# Anode extrusion threshold of a blocked line before and after cathode voiding

An electric current in an aluminium-copper line moves atoms toward the anode. When both ends are blocked and the line is enclosed, the transferred atoms compress the anode end, and a large enough compression drives metal out through the cap. The quantity to be found is the product of current density and length at which the steady compression reaches the extrusion limit. It is derived first for a line without a void, and then for a line with a small void at the cathode.

## 1. Premises and conventions

**Geometry.** The line lies along $x$, with its cathode end at $x=0$ and its anode end at $x=L$. Electrons travel toward $+x$. The symbol $j>0$ is the magnitude of the current density, so the conventional current points toward $-x$.

**Stress.** The hydrostatic stress $\sigma$ is positive in tension. It depends on $x$ and on time $t$, and is uniform over the cross-section. The line starts with $\sigma=0$ everywhere.

**Confinement.** The silicon nitride cap and the other surroundings are modelled as rigid, so every segment of the line keeps its volume. Added atoms would expand a free segment equally in all three directions.

**Transport.** The alloy is treated as one moving species with uniform atomic volume $\Omega$, diffusivity $D$, resistivity $\rho$ and effective charge number $Z^*=-|Z^*|$. Temperature $T$ and current density are uniform. Both ends of the line block atoms.

**Extrusion.** Metal is expelled when the compression at the anode end reaches the magnitude $\sigma_e>0$, that is, when $\sigma(L,t)=-\sigma_e$. The *steady extrusion threshold* is the value of $jL$ at which the steady anode stress equals $-\sigma_e$.

**Void.** A void, once formed, sits at the cathode end and leaves the adjacent metal free of stress. A conducting underlayer carries the current past it, so $j$ in the remaining metal is unchanged.

## 2. From added atoms to stress

Let $n$ be the fractional excess of atoms in a segment, relative to its stress-free filling. If the segment were free, its volume would grow by the fraction $n$. The rigid surroundings hold the volume fixed, so the lattice carries an elastic volume strain $-n$. With $B$ the bulk modulus,

$$\sigma=-Bn .\tag{1}$$

Adding atoms gives compression, and removing them gives tension. The number of atoms per unit volume of the line is therefore

$$C=\frac{1+n}{\Omega}=\frac{1}{\Omega}\left(1-\frac{\sigma}{B}\right).\tag{2}$$

For a cubic metal, $B$ follows from two elastic constants. An equal strain $\varepsilon$ along the three cube axes produces the stress $(C_{11}+2C_{12})\varepsilon$ on each axis, while the volume strain is $3\varepsilon$. Hence

$$B=\frac{C_{11}+2C_{12}}{3}.\tag{3}$$

This stress is the same in all directions, so equation (3) holds for each grain whatever its orientation.

## 3. The two forces on an atom

**Stress gradient.** The elastic energy per unit volume of a segment is $Bn^2/2$. Adding one atom to a segment of volume $V$ raises $n$ by $\Omega/V$. To first order in this small change, the elastic energy rises by

$$V\,Bn\,\frac{\Omega}{V}=\Omega Bn=-\Omega\sigma .$$

The chemical potential is thus $\mu=\mu_0-\Omega\sigma$, with $\mu_0$ uniform. The force on an atom is the negative gradient of $\mu$:

$$-\frac{\partial\mu}{\partial x}=+\Omega\frac{\partial\sigma}{\partial x}.$$

Atoms are driven from compressed regions toward regions in tension.

**Electromigration.** The electric field has the component $-\rho j$ along $x$, because the conventional current points toward $-x$. The force on an atom is its effective charge times the field:

$$(-|Z^*|e)(-\rho j)=+e|Z^*|\rho j .$$

It points toward the anode. Here $e$ is the positive elementary charge.

By the Nernst-Einstein relation, an atom under a force $F$ drifts at the velocity $DF/(k_BT)$. The atom flux toward $+x$ is

$$J=\frac{CD}{k_BT}\left(e|Z^*|\rho j+\Omega\frac{\partial\sigma}{\partial x}\right).\tag{4}$$

It is convenient to define a stress gradient from the electromigration force:

$$G=\frac{e|Z^*|\rho j}{\Omega}.\tag{5}$$

The bracket in equation (4) then equals $\Omega\,(G+\partial\sigma/\partial x)$.

## 4. Steady state without a void

In a steady state $C$ does not change with time, so $J$ has the same value at every $x$. It vanishes at the blocked ends and hence everywhere. Since $C$ and $D$ are positive, the bracket in equation (4) must vanish:

$$\frac{d\sigma}{dx}=-G .\tag{6}$$

The steady profile is a straight line that falls toward the anode. Its slope is fixed by the current, but its height needs one further condition.

Without a void, that condition is the conservation of atoms. The line began with $n=0$ everywhere, and no atom can leave it, so

$$\int_0^L n\,dx=0\quad\Longrightarrow\quad\int_0^L\sigma\,dx=0 .\tag{7}$$

Insert $\sigma=\sigma(0)-Gx$ into equation (7). The integral is $\sigma(0)L-GL^2/2$, which vanishes for $\sigma(0)=GL/2$. Therefore

$$\sigma(x)=G\left(\frac L2-x\right),\qquad \sigma(0)=+\frac{GL}{2},\qquad \sigma(L)=-\frac{GL}{2}.\tag{8}$$

The total stress difference $GL$ is shared equally between tension at the cathode and compression at the anode. Setting $GL/2=\sigma_e$ and using equation (5) gives the threshold without a void:

$$\boxed{(jL)_{0}=\frac{2\,\Omega\,\sigma_e}{e|Z^*|\rho}}\tag{9}$$

## 5. Steady state with a small cathode void

The void replaces the condition that fixed the height of the profile. Atoms taken from the void volume can enter the remaining metal, so the mean stress of that metal need no longer be zero. The stress is instead fixed at the void edge.

For a small void, place this edge at $x=0$:

$$\sigma(0)=0 .$$

The anode end still blocks atoms. In the steady state the flux is again uniform, and it is zero at the anode, so equation (6) still holds. Integration from the void edge gives

$$\sigma(x)=-Gx,\qquad \sigma(L)=-GL .\tag{10}$$

The stress difference between the ends is the same as before, but all of it now appears as compression at the anode. Setting $GL=\sigma_e$ gives

$$\boxed{(jL)_{\rm v}=\frac{\Omega\,\sigma_e}{e|Z^*|\rho}=\frac12\,(jL)_0}\tag{11}$$

The void releases the cathode tension $GL/2$ and lowers the whole steady profile by that amount. The anode compression doubles, and the threshold falls by half.

## 6. What "small" means

The size of the void follows from the atom count. Let the steady void occupy the full cross-section over a length $\delta$, and let $\ell=L-\delta$ be the length of the remaining metal. With $s$ measured from the void edge, $\sigma=-Gs$. The initial number of atoms per unit cross-section was $L/\Omega$, so equation (2) gives

$$\int_0^{\ell}\left(1+\frac{Gs}{B}\right)ds=\ell+\frac{G\ell^2}{2B}=L .\tag{12}$$

The positive root is

$$\ell=\frac{B}{G}\left(\sqrt{1+\frac{2GL}{B}}-1\right),\qquad \delta=L-\ell=\frac{G\ell^2}{2B}.\tag{13}$$

The anode compression is $G\ell$. At the extrusion threshold $G\ell=\sigma_e$. Multiplying equation (12) by $G$ then gives

$$GL=\sigma_e+\frac{\sigma_e^2}{2B}=\sigma_e\left(1+\frac{\sigma_e}{2B}\right).\tag{14}$$

The threshold with the void length included is thus $(jL)_{\rm v}\,[1+\sigma_e/(2B)]$. Equation (11) is its limit for $\sigma_e/B\to0$. The condition for a small void is therefore a comparison of the extrusion stress with the bulk modulus.

## 7. Does the stress overshoot on the way?

A steady threshold would not protect the line if the anode stress could pass its steady value during build-up. The time-dependent equation settles this point.

Conservation of atoms reads $\partial C/\partial t=-\partial J/\partial x$. Insert equation (2) on the left. On the right, use equation (4) with its prefactor $C$ replaced by $1/\Omega$, which is the lowest order in $\sigma/B$. Because $G$ is uniform, its derivative vanishes, and

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DB\Omega}{k_BT}.\tag{15}$$

**Before voiding.** The blocked ends require $\partial\sigma/\partial x=-G$ at $x=0$ and $x=L$. Subtracting the steady profile (8) leaves a function with zero slope at both ends, which can be expanded in cosines. Its initial value is $-G(L/2-x)$. The cosine coefficients of the steady profile are

$$\frac2L\int_0^L G\left(\frac L2-x\right)\cos\frac{m\pi x}{L}\,dx=
\begin{cases}\dfrac{4GL}{m^2\pi^2}, & m\ \text{odd},\\ 0, & m\ \text{even}.\end{cases}$$

A cosine term with index $m$ decays as $\exp(-m^2\pi^2\kappa t/L^2)$ by equation (15). The solution is

$$\sigma(x,t)=G\left(\frac L2-x\right)-\sum_{m\ \rm odd}\frac{4GL}{m^2\pi^2}\cos\frac{m\pi x}{L}\;e^{-m^2\pi^2\kappa t/L^2}.\tag{16}$$

At the anode, $\cos m\pi=-1$ for odd $m$, so

$$-\sigma(L,t)=\frac{GL}{2}-\sum_{m\ \rm odd}\frac{4GL}{m^2\pi^2}\,e^{-m^2\pi^2\kappa t/L^2}.\tag{17}$$

At $t=0$ the sum equals $GL/2$, and the compression is zero as required. Every term of the sum is positive and decreases with time. The compression therefore rises steadily toward $GL/2$ without passing it. At $x=0$ the same expression gives the tension, so cathode tension and anode compression are equal at every time before voiding.

**After voiding.** Let the void form at time $t_{\rm v}$, and keep its edge at $x=0$ in the small-void limit. Define the distance from the new steady profile:

$$w(x,t)=\sigma(x,t)+Gx .$$

It obeys equation (15), with $w=0$ at the void edge and $\partial w/\partial x=0$ at the blocked anode. Two steps show that $w$ cannot become negative.

1. Before voiding, the function $g=\partial\sigma/\partial x+G$ obeys the diffusion equation, is zero at both ends and starts from $G>0$. By the maximum principle for bounded solutions, $g\ge0$. Hence $\sigma+Gx$ does not decrease with $x$. Its value at $x=0$ is the cathode tension, which is positive, so $w\ge0$ at the moment of voiding.
2. After voiding, reflect $w$ about $x=L$. The zero slope there makes the reflected function a solution on $0<x<2L$ with zero values at both ends. The maximum principle again gives $w\ge0$ at all later times.

The anode stress is $\sigma(L,t)=-GL+w(L,t)\ge-GL$, so it does not overshoot. The function $w$ is a sum of terms proportional to $\sin(p_mx/L)$ with $p_m=(m+\tfrac12)\pi$ and $m=0,1,2,\dots$. They decay as $\exp[-p_m^2\kappa(t-t_{\rm v})/L^2]$, so $w$ tends to zero and the anode stress tends to $-GL$.

The void also persists. With the prefactor used for equation (15), the flux at its edge is $J=(D/k_BT)\,\partial w/\partial x$. Since $w$ is zero at the edge and nowhere negative, this slope cannot be negative. Atoms do not flow back into the void.

## 8. Which threshold governs a given line?

Equation (11) applies once a void exists. If the current itself must create the void, a second condition enters. Let a void form when the cathode tension reaches $\sigma_c>0$. By equation (8), this happens at a finite time if $GL/2>\sigma_c$.

Cathode tension and anode compression grow together before voiding, so the smaller of $\sigma_c$ and $\sigma_e$ is reached first.

- **If $\sigma_c<\sigma_e$,** the void comes first. Extrusion then requires both $GL>2\sigma_c$, to form the void, and $GL>\sigma_e$, to extrude afterwards. The limiting value is $GL=\max(\sigma_e,\,2\sigma_c)$.
- **If $\sigma_c>\sigma_e$,** extrusion comes first, and the limiting value is $GL=2\sigma_e$.

The full reduction by one half therefore governs a line that starts without a void when $\sigma_c\le\sigma_e/2$. For $\sigma_e/2<\sigma_c<\sigma_e$ the limit is set by void formation and lies between the two boxed thresholds. If a small void is already present at the start, equation (11) applies whatever the value of $\sigma_c$.

## 9. Illustration: an Al-Cu line under silicon nitride

Consider a model line of length $L=$ 100 µm that carries $j=$ 4 mA/µm². The following parameters are assumed:

- atomic volume $\Omega=$ 0.017 nm³
- effective charge number $|Z^*|=$ 4
- resistivity $\rho=$ 0.04 µΩ m
- extrusion stress $\sigma_e=$ 400 MPa
- void-formation stress $\sigma_c=$ 150 MPa

For the bulk modulus, the model takes the compiled room-temperature constants of aluminium listed by Blaschke, $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa. Equation (3) gives $B=$ 75.9 GPa.

**Stress gradient.** Equation (5) gives $G=$ 6.03 MPa/µm. Over the whole line, the stress difference is $GL=$ 603 MPa.

**Thresholds.** Equations (9) and (11), followed by division by $L$, give the first two rows of the table. The last row uses equations (8) and (10) at the stated current density.

| Quantity | No void | Small cathode void |
|---|---:|---:|
| Threshold $jL$ (A/cm) | 5310 | 2650 |
| Threshold $j$ for this length (mA/µm²) | 5.31 | 2.65 |
| Steady anode compression (MPa) | 302 | 603 |

**Sequence of events.** Without a void, the steady anode compression would stay below $\sigma_e$. The cathode tension, however, would approach the same magnitude, which exceeds $\sigma_c$. A void therefore forms. The anode compression then heads for $GL$, which exceeds $\sigma_e$, and the line extrudes. Since $\sigma_c<\sigma_e/2$, the halved threshold is the one that governs this model line.

The doubling of the anode compression by a cathode void is plotted here against current density, for the line length of 100 µm and the assumed material parameters. With the void present, the steady compression reaches $\sigma_e$ at 2.65 mA/µm² instead of 5.31 mA/µm². The stated current density lies between these two crossings, so only the line with a void exceeds the extrusion stress.

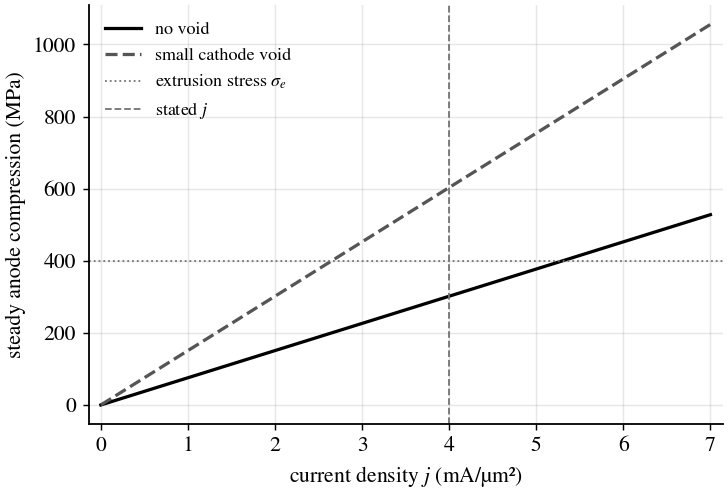

**Check of the small-void limit.** Equation (14) multiplies the voided threshold by 1.0026. The ratio of the voided threshold to the void-free one becomes 0.5013 instead of one half. If extrusion were suppressed at the stated current density, equation (13) would give a final void length of 0.394 µm, less than one hundredth of the line length.

For this model line, a design check against the void-free threshold accepts the stated current density, while the check that includes cathode voiding rejects it. The safe limit on $jL$ against extrusion is

$$jL\le\frac{\Omega\sigma_e}{e|Z^*|\rho},$$

which equals 2650 A/cm with the assumed parameters.